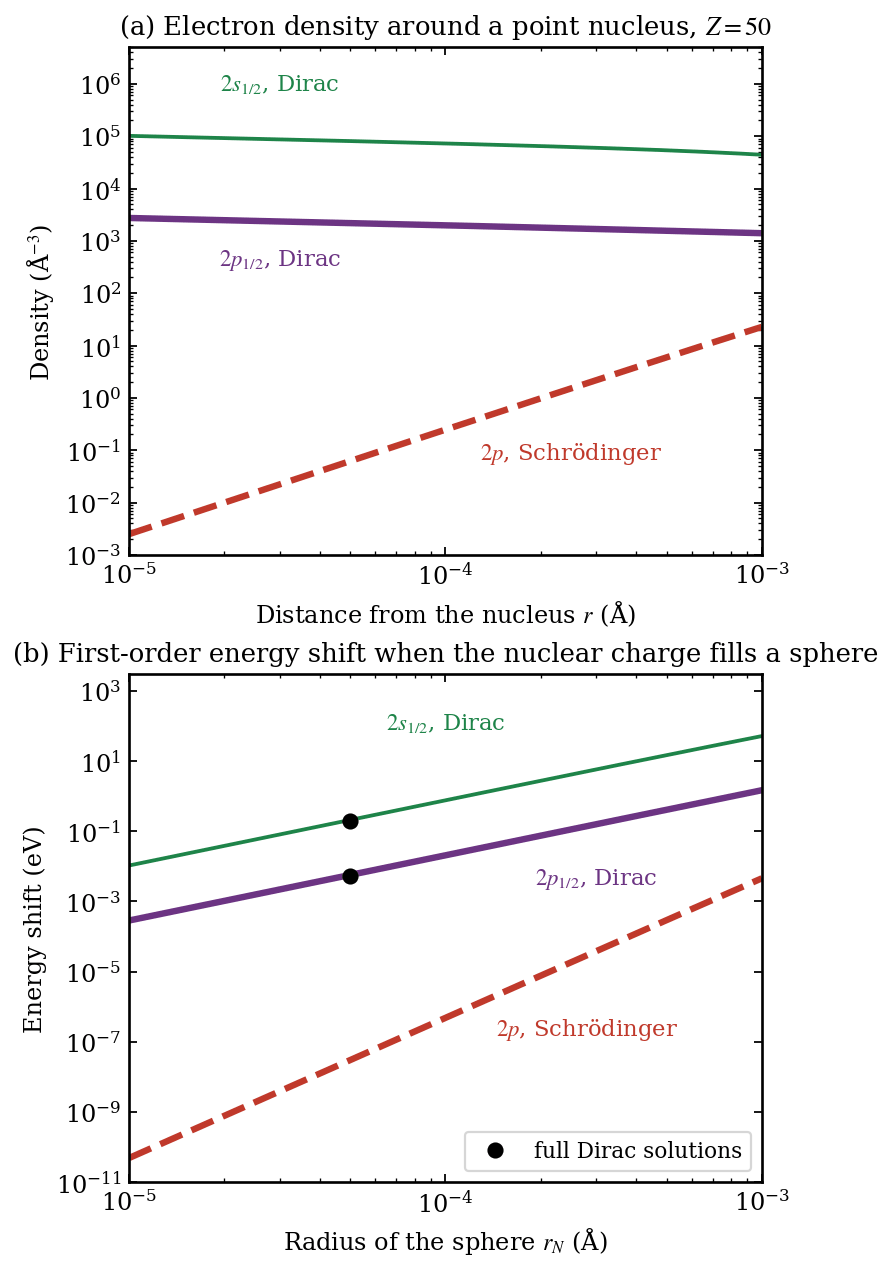

The lower black point in panel (b) is the energy by which a $2p_{1/2}$ level rises when the nuclear charge of a one-electron ion, $Z=50$, is spread uniformly over a sphere of radius $r_N$. Two explanations could be fitted to this single point. Either the electron has an ordinary $p$ density, growing as $r^2$ but with an enlarged amplitude, or its density stays finite at the centre of the sphere, supplied by the lower Dirac components, which have the angular form of an $s$ function.

A second radius separates them. Spreading the charge changes the potential by an amount of order $Z/r_N$ within a volume of order $r_N^3$, so

$$\Delta E \propto r_N^2\,\rho(r_N),$$

where $\rho$ is the electron density. An $r^2$ density gives $\Delta E\propto r_N^4$, whatever its amplitude; a constant density gives $r_N^2$.

So solve the Dirac equation again at twice the radius, and subtract the same point-nucleus energy. The first explanation requires the shift to grow 16-fold, the second about fourfold. To forecast the outcome, count the decades that the purple line climbs across panel (b) and halve the count: this is its exponent. The slight fall of the purple line in panel (a) explains why it is not exactly 2.